Dear colleague,

The part of the coupled-cluster doubles equations that is quadratic in the amplitudes reduces to four sums with eight orbital labels each, and each sum can be evaluated in two steps that involve at most six labels at a time. I shall derive the four sums for you from the anticommutation rules, factorise them, and count the multiplications they require for N$_2$ in the cc-pVQZ basis.

\paragraph{Premises and notation.}
Take a finite set of orthonormal spin orbitals $\varphi_p$ and a normalised determinant $\Phi$ built from $o$ of them. These are called occupied and the remaining $v$ virtual, with $o\ge2$ and $v\ge2$. The labels $i,j,k,l,m,n$ denote occupied spin orbitals, $a,b,c,d,e,f$ virtual ones, and $p,q,r,s$ either kind; a prime does not change the kind. Each label in a sum runs over its full range, independently of the others. No step depends on how the orbitals were obtained, so $\Phi$ need not be a Hartree--Fock determinant.

I write $p^\dagger$ and $p$ for the operators that add and remove an electron in $\varphi_p$. They obey
\begin{equation}\label{car}
p^\dagger q+q\,p^\dagger=\delta_{pq},\qquad pq+qp=0,\qquad p^\dagger q^\dagger+q^\dagger p^\dagger=0 .
\end{equation}
Since a virtual orbital is empty in $\Phi$ and an occupied one is full, $a\Phi=0$ and $i^\dagger\Phi=0$. You can therefore treat $\Phi$ as a vacuum, the Fermi vacuum, for two kinds of quasiparticle: $a^\dagger$ creates a particle and $i$ creates a hole, while $a$ and $i^\dagger$ annihilate them. From here on, creator and annihilator refer to these quasiparticles. Braces denote normal order, in which creators are moved to the left of annihilators with a factor $-1$ for each transposition. The contraction of an ordered pair of operators is the expectation value of their product in $\Phi$. It equals one if the left operator annihilates the quasiparticle that the right one creates, and zero otherwise.

In atomic units, with integration over the positions and spins of electrons 1 and 2, the antisymmetrised integrals are
\begin{equation}
\langle pq\|rs\rangle=\int\varphi_p^*(1)\varphi_q^*(2)\,\frac{1}{r_{12}}\,[\varphi_r(1)\varphi_s(2)-\varphi_s(1)\varphi_r(2)]\,d1\,d2 .
\end{equation}
They change sign when $p$ and $q$ are exchanged, and likewise when $r$ and $s$ are. By Wick's theorem the electronic Hamiltonian minus its expectation value in $\Phi$ is $H_N=f_N+V_N$, where $f_N$ is a normal-ordered one-electron operator and
\begin{equation}\label{vn}
V_N=\frac14\sum_{pqrs}\langle pq\|rs\rangle\{p^\dagger q^\dagger s\,r\}.
\end{equation}
I restrict the cluster operator to double excitations,
\begin{equation}
T_2=\frac14\sum_{ijab}t_{ij}^{ab}X_{ij}^{ab},\qquad X_{ij}^{ab}=a^\dagger b^\dagger j\,i,\qquad \Phi_{ij}^{ab}=X_{ij}^{ab}\Phi ,
\end{equation}
with amplitudes that satisfy $t_{ij}^{ab}=-t_{ji}^{ab}=-t_{ij}^{ba}$ and are otherwise arbitrary. Each $X$ consists of four creators, and creators anticommute, so any two $X$ commute. Finally, $P(ij)$ acts on an expression $g$ as $P(ij)\,g(i,j)=g(i,j)-g(j,i)$, and $P(ab)$ is defined in the same way.

\paragraph{The overlap rule.}
Let $\alpha_1,\dots,\alpha_M$ and $\beta_1,\dots,\beta_M$ be annihilators, and let $\delta(\alpha,\beta)$ be one if $\alpha$ and $\beta$ are the same operator and zero otherwise. Then
\begin{equation}\label{det}
\langle\Phi|\alpha_M\cdots\alpha_1\,\beta_1^\dagger\cdots\beta_M^\dagger|\Phi\rangle=\det[\delta(\alpha_\mu,\beta_\nu)] .
\end{equation}
To prove this, move $\alpha_1$ to the right with \eqref{car} until it reaches $\Phi$ and gives zero. On meeting $\beta_\nu^\dagger$ it leaves behind $(-1)^{\nu-1}\delta(\alpha_1,\beta_\nu)$ times the same kind of expectation value with these two operators removed. The sum over $\nu$ is the expansion of the determinant along its first row, so \eqref{det} follows by induction on $M$.

A particle operator is never a hole operator. When both strings have their particle and hole operators in the same positions, the determinant therefore splits into a particle determinant times a hole determinant. For two double excitations this gives
\begin{equation}
\langle\Phi_{ij}^{ab}|\Phi_{mn}^{ef}\rangle=(\delta_{ae}\delta_{bf}-\delta_{af}\delta_{be})(\delta_{im}\delta_{jn}-\delta_{in}\delta_{jm}).
\end{equation}
Summed against the antisymmetric amplitudes, the four products contribute equally and cancel the factor $1/4$ in $T_2$:
\begin{equation}\label{amp}
\langle\Phi_{ij}^{ab}|T_2|\Phi\rangle=t_{ij}^{ab}.
\end{equation}

\paragraph{The quantity to be evaluated.}
The doubles equations are $\langle\Phi_{ij}^{ab}|e^{-T_2}H_Ne^{T_2}|\Phi\rangle=0$. In the commutator expansion
\begin{equation}\label{bch}
e^{-T_2}H_Ne^{T_2}=H_N+[H_N,T_2]+\tfrac12[[H_N,T_2],T_2]+\cdots
\end{equation}
the quadratic contribution of $V_N$ is
\begin{equation}\label{q}
Q_{ij}^{ab}=\tfrac12\langle\Phi_{ij}^{ab}|[[V_N,T_2],T_2]|\Phi\rangle=\langle\Phi_{ij}^{ab}|(V_N\tfrac12T_2^2)_c|\Phi\rangle .
\end{equation}
The subscript $c$, for connected, selects the terms in which each $T_2$ has at least one contraction with $V_N$. The two forms agree by Wick's theorem, which writes a product of normal-ordered strings as their normal product plus all terms with contractions between the strings. In $T_2V_N$ there are no contractions, because $T_2$ contains no annihilator. The uncontracted parts of $V_NT_2$ and $T_2V_N$ are equal, because $T_2$ has an even number of operators. The commutator thus retains the contracted terms of $V_NT_2$. Every annihilator left in those terms comes from $V_N$, so the second commutator ties the second $T_2$ to $V_N$ as well.

\paragraph{Selecting one block of the interaction.}
A string of operators changes the number of quasiparticles by $\Delta$, the number of its creators minus the number of its annihilators. Each $T_2$ has $\Delta=4$, the strings of $V_N$ have $\Delta\ge-4$, and those of $f_N$ have $\Delta\ge-2$. The ket $\Phi$ contains no quasiparticles and the bra contains four. A term with two factors $T_2$ therefore needs a string of $H_N$ with $\Delta=-4$, which $f_N$ cannot supply. A term with three or more would need $\Delta\le-8$, which neither operator can supply. Hence $Q_{ij}^{ab}$ is the whole nonlinear part of the projection of \eqref{bch} on $\Phi_{ij}^{ab}$.

A string in \eqref{vn} has $\Delta=-4$ when all four operators are annihilators, that is, when $p,q$ are occupied and $r,s$ virtual. In \eqref{q} we may thus replace $V_N$ by
\begin{equation}\label{w}
W=\frac14\sum_{klcd}\langle kl\|cd\rangle\,k^\dagger l^\dagger d\,c=\frac14\sum_{klcd}\langle kl\|cd\rangle\,(X_{kl}^{cd})^\dagger .
\end{equation}
Written out, the double commutator is
\begin{equation}
\tfrac12[[W,T_2],T_2]=\tfrac12WT_2^2-T_2WT_2+\tfrac12T_2^2W .
\end{equation}
The last term gives zero on $\Phi$, since $W\Phi=0$. In the middle term, $WT_2\Phi$ contains no quasiparticles and is therefore a multiple $E\Phi$ of the reference. By \eqref{amp} and \eqref{w} the multiplier is
\begin{equation}\label{e}
E=\langle\Phi|WT_2|\Phi\rangle=\frac14\sum_{klcd}\langle kl\|cd\rangle\,t_{kl}^{cd}.
\end{equation}
Using \eqref{amp} once more for the remaining $T_2$, we obtain
\begin{equation}\label{qc}
Q_{ij}^{ab}=\frac14\sum_{klcd}\langle kl\|cd\rangle\,C_{ijkl}^{abcd}-E\,t_{ij}^{ab},
\end{equation}
where
\begin{equation}
C_{ijkl}^{abcd}=\langle\Phi|(X_{ij}^{ab})^\dagger(X_{kl}^{cd})^\dagger\,\tfrac12T_2^2|\Phi\rangle
\end{equation}
is the coefficient of a quadruply excited determinant in $\tfrac12T_2^2\Phi$.

\paragraph{The quadruple coefficient.}
Because the $X$ commute, the bra in $C$ is the adjoint of $X_{ij}^{ab}X_{kl}^{cd}\Phi$. Moving a pair of creators past another pair costs no sign, and reversing both hole pairs costs two signs, so
\begin{equation}
X_{ij}^{ab}X_{kl}^{cd}=a^\dagger b^\dagger c^\dagger d^\dagger\,i\,j\,k\,l .
\end{equation}
Each term of $T_2^2$ contains a string $X_{mn}^{ef}X_{m'n'}^{e'f'}$ that can be brought to the same form. By \eqref{det}, the overlap is a product of two $4\times4$ determinants of Kronecker deltas. One matches $(i,j,k,l)$ with $(m,n,m',n')$ and the other matches $(a,b,c,d)$ with $(e,f,e',f')$. Expand each as a signed sum over permutations and let the deltas perform the sums in $T_2^2$. The result is
\begin{equation}\label{perm}
C_{ijkl}^{abcd}=\frac1{32}\sum_{\pi,\rho}\operatorname{sgn}\pi\,\operatorname{sgn}\rho\;t_{\pi_1\pi_2}^{\rho_1\rho_2}\,t_{\pi_3\pi_4}^{\rho_3\rho_4}.
\end{equation}
Here $(\pi_1,\dots,\pi_4)$ runs over the 24 orderings of $(i,j,k,l)$, and $(\rho_1,\dots,\rho_4)$ over those of $(a,b,c,d)$. The prefactor is the $1/2$ of $\tfrac12T_2^2$ times $1/4$ from each $T_2$. If two hole labels or two particle labels coincide, both sides vanish, so no restriction on the labels is needed.

Exchanging the two lower labels of one amplitude reverses the sign of that amplitude and also the sign of $\pi$, leaving the term unchanged. The 24 hole orderings therefore fall into six groups of four equal terms. Each group is a division of the labels between the first and the second amplitude, with the sign given by its number of inversions:
\begin{equation}\label{signs}
+(ij|kl),\quad-(ik|jl),\quad+(il|jk),\quad+(jk|il),\quad-(jl|ik),\quad+(kl|ij).
\end{equation}
The same holds for the particle labels, with $a,b,c,d$ in place of $i,j,k,l$. The two factors of four turn the prefactor of \eqref{perm} into $1/2$, in front of $6\times6$ products.

These products are equal in pairs. Interchanging the two sides of both divisions merely interchanges the two amplitudes, and \eqref{signs} shows that the signs stay the same. I remove the remaining $1/2$ by keeping from each pair the product whose first amplitude carries $i$, which leaves the first three hole divisions. To collect the six particle divisions, define
\begin{equation}\label{b}
\begin{split}
B(mn|m'n')={}&t_{mn}^{ab}t_{m'n'}^{cd}-t_{mn}^{ac}t_{m'n'}^{bd}+t_{mn}^{ad}t_{m'n'}^{bc}\\
&+t_{mn}^{bc}t_{m'n'}^{ad}-t_{mn}^{bd}t_{m'n'}^{ac}+t_{mn}^{cd}t_{m'n'}^{ab}.
\end{split}
\end{equation}
The coefficient is then a sum of eighteen products,
\begin{equation}\label{c}
C_{ijkl}^{abcd}=B(ij|kl)-B(ik|jl)+B(il|jk).
\end{equation}

\paragraph{Summing against the integrals.}
I write $\simeq$ between two expressions that give the same result after multiplication by $\langle kl\|cd\rangle$ and summation over $k,l,c,d$. Since these labels can be renamed and the integral is antisymmetric, you may exchange $k$ with $l$, or $c$ with $d$, at the price of a minus sign. Exchanging both costs no sign.

The exchange of $k$ and $l$ gives $B(il|jk)\simeq-B(ik|jl)$, so that
\begin{equation}\label{red1}
C_{ijkl}^{abcd}\simeq B(ij|kl)-2B(ik|jl).
\end{equation}
The exchange of $c$ and $d$ turns the third term of \eqref{b} into the second, and the fifth into the fourth, signs included. The second and fourth terms differ by the exchange of $a$ and $b$ and by a sign. Consequently
\begin{equation}\label{red2}
B(mn|m'n')\simeq t_{mn}^{ab}t_{m'n'}^{cd}+t_{mn}^{cd}t_{m'n'}^{ab}-2P(ab)\,t_{mn}^{ac}t_{m'n'}^{bd}.
\end{equation}
Insert \eqref{red2} into both terms of \eqref{red1} and include the factor $1/4$ of \eqref{qc}:
\begin{equation}\label{five}
\begin{split}
\tfrac14C_{ijkl}^{abcd}\simeq{}&\tfrac14t_{ij}^{ab}t_{kl}^{cd}+\tfrac14t_{ij}^{cd}t_{kl}^{ab}-\tfrac12P(ab)\,t_{ij}^{ac}t_{kl}^{bd}\\
&-\tfrac12\bigl(t_{ik}^{ab}t_{jl}^{cd}+t_{ik}^{cd}t_{jl}^{ab}\bigr)+P(ab)\,t_{ik}^{ac}t_{jl}^{bd}.
\end{split}
\end{equation}
Three observations finish the reduction. First, by \eqref{e} the leading product sums to $E\,t_{ij}^{ab}$ and cancels the last term of \eqref{qc}. Second, exchanging $k$ and $l$ gives $t_{ik}^{cd}t_{jl}^{ab}\simeq-t_{jk}^{ab}t_{il}^{cd}$, so the parenthesis is equivalent to $P(ij)\,t_{ik}^{ab}t_{jl}^{cd}$. Third, exchanging both pairs gives $t_{ik}^{bc}t_{jl}^{ad}\simeq t_{jk}^{ac}t_{il}^{bd}$, so in the last term $P(ab)$ may be replaced by $P(ij)$. We arrive at
\begin{equation}\label{result}
\begin{split}
Q_{ij}^{ab}=\sum_{klcd}\langle kl\|cd\rangle\Bigl[&\tfrac14t_{ij}^{cd}t_{kl}^{ab}+P(ij)\,t_{ik}^{ac}t_{jl}^{bd}\\
&-\tfrac12P(ij)\,t_{ik}^{ab}t_{jl}^{cd}-\tfrac12P(ab)\,t_{ij}^{ac}t_{kl}^{bd}\Bigr].
\end{split}
\end{equation}
This holds for any single determinant of orthonormal spin orbitals and any antisymmetric amplitudes, whether or not they solve the doubles equations. I call the four terms, in the order written, the ladder, ring, hole and particle terms.

\paragraph{The four terms as diagrams.}
Assign a vertex to the integral and one to each amplitude. Assign a hole line to each occupied label and a particle line to each virtual label. The summed labels $k,l,c,d$ are lines joining the interaction to the amplitudes, and each stands for one contraction. The external labels $i,j,a,b$ are open lines.

The first amplitude can receive zero, one or two of the hole lines of the interaction, and zero, one or two of its particle lines; the second amplitude receives the rest. Of these nine possibilities, eight are paired by interchange of the amplitudes, while the one with a line of each kind on each amplitude is its own partner. There are thus five diagrams:
\begin{center}
\begin{tabular}{lccc}
Diagram & Lines to first & Lines to second & Products in \eqref{c}\\ \hline
disconnected & none & $k,l,c,d$ & 1\\
ladder & $c,d$ & $k,l$ & 1\\
ring & $k,c$ & $l,d$ & 8\\
hole & $k$ & $l,c,d$ & 4\\
particle & $c$ & $k,l,d$ & 4
\end{tabular}
\end{center}
For the last column, $B(ij|kl)$ supplies the disconnected product, the ladder and four particle products, while each of the other two $B$ supplies four ring products and two hole products. The disconnected diagram is the one that cancelled, so the four connected diagrams exhaust \eqref{result}. The size of each weight is $1/4$ times the number of products, divided by two when the factor $P$ generates two terms. This reproduces $1/4$, $1$, $1/2$ and $1/2$.

\paragraph{A check that you can do by hand.}
Take $o=v=2$, with occupied orbitals 1, 2 and virtual orbitals 3, 4, and put $t=t_{12}^{34}$ and $w=\langle12\|34\rangle$. Two electrons cannot be quadruply excited, so $C=0$. Equation \eqref{e} gives $E=wt$, and \eqref{qc} then requires $Q_{12}^{34}=-wt^2$.

In \eqref{result} the ladder sum has four nonzero contributions, each $wt^2/4$. In the ring term the direct product survives for $(k,l,c,d)=(2,1,4,3)$ and gives $wt^2$; the exchanged product survives for $(1,2,4,3)$, gives $-wt^2$, and is subtracted. In the hole term the two orders of $c,d$ give $2wt^2$, the exchange doubles this, and the weight is $-1/2$. The particle term behaves likewise, with the two orders of $k,l$. The total is
\begin{equation}
Q_{12}^{34}=(1+2-2-2)\,wt^2=-wt^2 ,
\end{equation}
as required.

\paragraph{Counting and factorising.}
I measure cost by the number of multiplications of two array elements in one evaluation of $Q$. All labels run over their full ranges, with no saving taken from antisymmetry, spin or spatial symmetry. Additions and numerical prefactors are not counted. The operators $P$ are applied to finished arrays, so they add no multiplications.

Evaluated literally, each of the four sums in \eqref{result} has $o^2v^2$ terms for each of the $o^2v^2$ choices of external labels. Each term is a product of three elements and takes two multiplications, which makes
\begin{equation}\label{lit}
N_{\rm lit}=8\,o^4v^4 .
\end{equation}

By the distributive law you may instead multiply two of the three arrays, sum over the labels they share, store the result as an intermediate, and combine it with the third array. Each such binary contraction takes one multiplication for every assignment of values to the distinct labels involved. There are three choices for the first pair. The two amplitudes share no label, so starting with them takes $o^4v^4$ multiplications in each step and retains the eighth power.

Start instead with the integral and one amplitude, and let that amplitude carry $x$ external occupied labels and $y$ external virtual labels. The first step involves these labels together with $k,l,c,d$, and costs $o^{2+x}v^{2+y}$. It sums over $2-x$ occupied and $2-y$ virtual labels, so $x$ of the labels $k,l$ and $y$ of the labels $c,d$ remain. The intermediate therefore has $o^{2x}v^{2y}$ elements. The second step involves the remaining summed labels together with $i,j,a,b$, and costs the same as the first. The two steps together take
\begin{equation}\label{step}
N(x,y)=2\,o^{2+x}v^{2+y}
\end{equation}
multiplications. Reading $x$ and $y$ from \eqref{result} gives the cost of starting with either amplitude:
\begin{center}
\begin{tabular}{lcc}
Term & First amplitude & Second amplitude\\ \hline
ladder & $2o^4v^2$ & $2o^2v^4$\\
ring & $2o^3v^3$ & $2o^3v^3$\\
hole & $2o^3v^4$ & $2o^3v^2$\\
particle & $2o^4v^3$ & $2o^2v^3$
\end{tabular}
\end{center}
For $o\le v$, a cheapest order for each term is to start with the first amplitude in the ladder and with the second amplitude in the other three. The corresponding intermediates are
\begin{equation}\label{int}
\begin{aligned}
I_{ij}^{kl}&=\frac12\sum_{cd}\langle kl\|cd\rangle\,t_{ij}^{cd},&
J_{jk}^{bc}&=\sum_{ld}\langle kl\|cd\rangle\,t_{jl}^{bd},\\
F_{jk}&=\frac12\sum_{lcd}\langle kl\|cd\rangle\,t_{jl}^{cd},&
G_{bc}&=\frac12\sum_{kld}\langle kl\|cd\rangle\,t_{kl}^{bd},
\end{aligned}
\end{equation}
and the factorised expression is
\begin{equation}\label{fact}
\begin{split}
Q_{ij}^{ab}={}&\frac12\sum_{kl}I_{ij}^{kl}t_{kl}^{ab}+P(ij)\sum_{kc}t_{ik}^{ac}J_{jk}^{bc}\\
&-P(ij)\sum_k t_{ik}^{ab}F_{jk}-P(ab)\sum_c t_{ij}^{ac}G_{bc}.
\end{split}
\end{equation}
Substituting \eqref{int} into \eqref{fact} returns \eqref{result} term by term, so the factorisation is a rearrangement of finite sums and introduces no approximation. Its cost is
\begin{equation}\label{fac}
N_{\rm fac}=2(o^4v^2+o^3v^3+o^3v^2+o^2v^3)=2\,o^2v^2(o+1)(o+v).
\end{equation}
For $o\le v$ none of the eight binary steps costs more than $o^3v^3$. If $o>v$, start the ladder with its second amplitude: each of its steps then costs $o^2v^4<o^3v^3$, and the same bound holds. The cost per step thus falls from $o^4v^4$ to at most $o^3v^3$ in either case. For $o\le v$, division of \eqref{lit} by \eqref{fac} gives the saving
\begin{equation}\label{gain}
\frac{N_{\rm lit}}{N_{\rm fac}}=\frac{4\,o^2v^2}{(o+1)(o+v)}\ge ov ,
\end{equation}
where the inequality follows from $o+1\le2o$ and $o+v\le2v$.

\paragraph{The numbers for N$_2$ in cc-pVQZ.}
Take the neutral molecule, with nuclear charge 7 on each atom and all electrons correlated. I take the basis as specified by the contracted shells $5s4p3d2f1g$ on each atom, with $2\ell+1$ spherical functions in a shell of angular momentum $\ell$, and retain all functions as linearly independent. This gives 55 functions per atom, 110 spatial orbitals and 220 spin orbitals. Hence $o=14$ and $v=206$, and the condition $o\le v$ is met. The counts depend on these two numbers alone, so neither a bond length nor the value of an integral is needed. Equation \eqref{step} and the sizes $o^{2x}v^{2y}$ give:
\begin{center}
\begin{tabular}{lccc}
Term & Intermediate & Stored elements & Multiplications\\ \hline
ladder & $I$ & $38416$ & $3.26 \times 10^{9}$\\
ring & $J$ & $8.32 \times 10^{6}$ & $4.80 \times 10^{10}$\\
hole & $F$ & $196$ & $2.33 \times 10^{8}$\\
particle & $G$ & $42436$ & $3.43 \times 10^{9}$
\end{tabular}
\end{center}
The ring term is the most expensive, with 87.4\% of the total. Its intermediate is the largest of the four and has as many elements as the amplitude array. Starting the ladder with the other amplitude would store $1.80 \times 10^{9}$ elements and take $7.06 \times 10^{11}$ multiplications, which is 12.9 times the cost of all four terms in \eqref{fact}.

The totals are $N_{\rm lit}=5.53 \times 10^{14}$ and $N_{\rm fac}=5.49 \times 10^{10}$, a saving by the factor $1.01 \times 10^{4}$ according to \eqref{gain}. On a model processor with an assumed rate of $10^{10}$ multiplications per second, and no time charged for anything else, one evaluation of the quadratic doubles terms would take you $5.53 \times 10^{4}$ s in the literal form \eqref{result} and $5.49$ s in the factorised form \eqref{fact}.

The gap between the literal and the factorised count widens as the virtual space grows, and the ring term remains the most expensive of the four for all $v>o$. The figure shows $N_{\rm lit}$, $N_{\rm fac}$ and the four contributions to $N_{\rm fac}$ against $v$ on logarithmic axes, with $o=14$ held fixed and the cc-pVQZ value $v=206$ marked. The particle term overtakes the ladder at $v=o^2=196$, which is why you find nearly the same cost for these two in this basis.

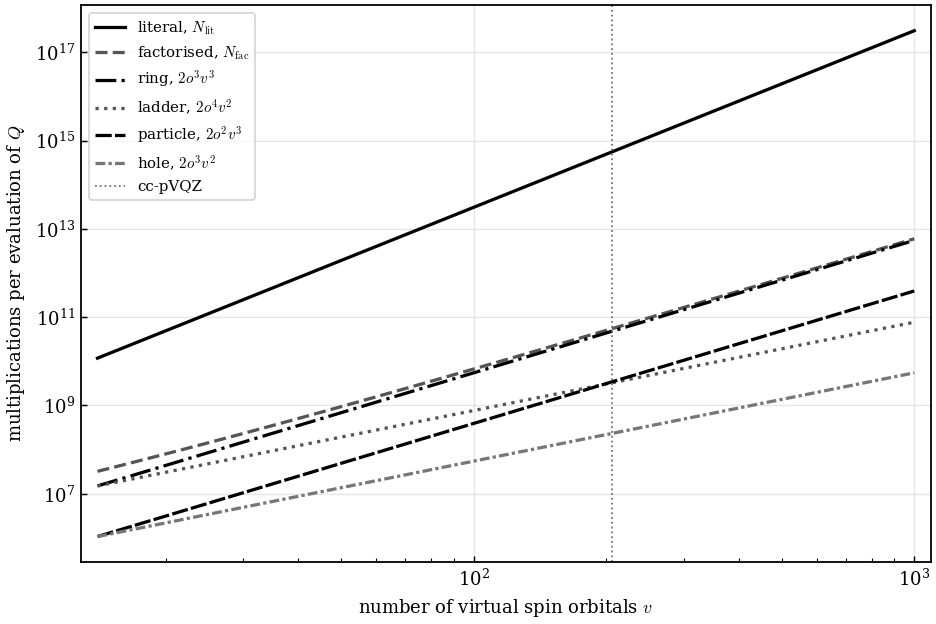

With best wishes.